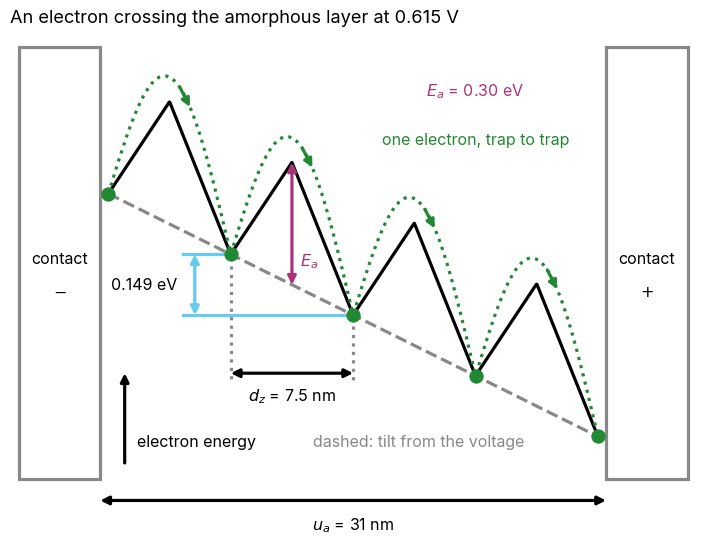

**1. The electron leaves the trap beside the negative contact and ends at the trap beside the positive one. How much energy does it lose on the way, and where does that energy go?**

Count the green arcs and multiply by the blue step, 0.149 eV. The product falls about 0.02 eV short of the 0.615 eV that the full voltage supplies. The lengths account for the rest: the row of hops is 1 nm shorter than the layer, and 1 nm of this tilt is worth $0.615/31 \approx 0.02$ eV.

The electron does not gather speed as it descends. It comes to rest in every trap, so each step of 0.149 eV is handed to the atoms of the layer as heat.

**2. How much energy must the electron borrow to make one hop?**

Look at the foot of the purple arrow. It stands on the dashed line midway between two traps, and there the line has already fallen by half a blue step. The electron starts higher than that, at the green dot on the left, so its climb is

$$0.30 - \tfrac{1}{2}(0.149) \approx 0.2255\ \text{eV}.$$

Thermal vibrations of the atoms supply this energy. On the far side of the peak the electron gives back $0.30 + 0.0745 = 0.3745$ eV. The hop therefore starts by drawing heat from the layer and ends by returning more than it took. The difference is the blue step.

**3. From a trap in the middle of the layer, how often does the electron hop backwards?**

Pick such a green dot and compare the two black slopes that rise from it. The one towards the positive contact is 0.2255 eV high, the one towards the negative contact 0.3745 eV. In this model of an amorphous chalcogenide, a memory material of the Ge-Sb-Te kind, the traps are evenly spaced and equally deep, and the electron tries both directions equally often. Only the Boltzmann factors differ. The layer sits at 308.7 K, where $k_BT = 0.0266$ eV, so

$$\frac{\text{forward}}{\text{backward}} = e^{0.149/0.0266} \approx 270.$$

The barrier $E_a$ has cancelled. Doubling it at the same temperature would make the electron wait some 80,000 times longer in each trap, yet the odds of its next direction would stay the same. The purple arrow sets the pace, and the blue one sets the direction.

**4. The surroundings are at 300 K, so the electron's own heat has warmed the layer by 8.7 K. The calculated current is 8.55 µA without this warming and 10.94 µA with it. Which energy in the drawing does that increase reveal?**

The current has grown by a factor of 1.28. If hopping over a height $E$ controls it, warming should multiply it by

$$\exp\!\left[\frac{E}{k_B}\left(\frac{1}{300\ \text{K}}-\frac{1}{308.7\ \text{K}}\right)\right].$$

Two candidates can be tried:

- the full purple arrow, $E = 0.30$ eV, gives 1.39;
- the climb from dot to peak, $E = 0.2255$ eV, gives 1.28.

The climb wins. Anyone who extracts an activation energy from the temperature dependence of the current at this fixed voltage will find the height the electron actually climbs. To recover $E_a$ itself, add back half a blue step. If the trap spacing is unknown, measure the climb at several voltages, all high enough to keep backward hops rare. It falls in a straight line as the voltage rises, and that line, extended back to zero voltage, meets $E_a$.

**5. Hops make heat, and heat makes hops more frequent. Why does the electron's traffic settle at 0.615 V, and what would have to change for it to run away?**

Warm the layer by one extra kelvin and follow the consequences. The current rises by the fraction

$$\frac{0.2255\ \text{eV}}{k_BT^2} \approx 2.75\,\%.$$

At fixed voltage the heating power rises by the same fraction, and so does the 8.7 K of self-heating: $0.0275 \times 8.7 \approx 0.24$ K. One kelvin brings back only a quarter of a kelvin, that brings back less again, and the disturbance dies out.

Now tilt the dashed line more steeply, to 0.7505 V. The blue step grows to 0.182 eV and the climb shrinks to 0.209 eV. The steady temperature, taken as uniform through the layer, is then 350.8 K, which is 50.8 K above the surroundings. Repeating the sum gives a current gain of 1.97 % per kelvin, and

$$0.0197 \times 50.8 \approx 1.00.$$

Each extra kelvin now pays for another whole one. This is the threshold: at any higher voltage the low-current state has no steady temperature left.

The two factors moved in opposite directions. With a lower climb and a hotter layer, the current became *less* sensitive to each kelvin. The runaway comes from the other factor, the self-heating, which grew almost sixfold while the voltage rose by only 22 %.

Time and hardware: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
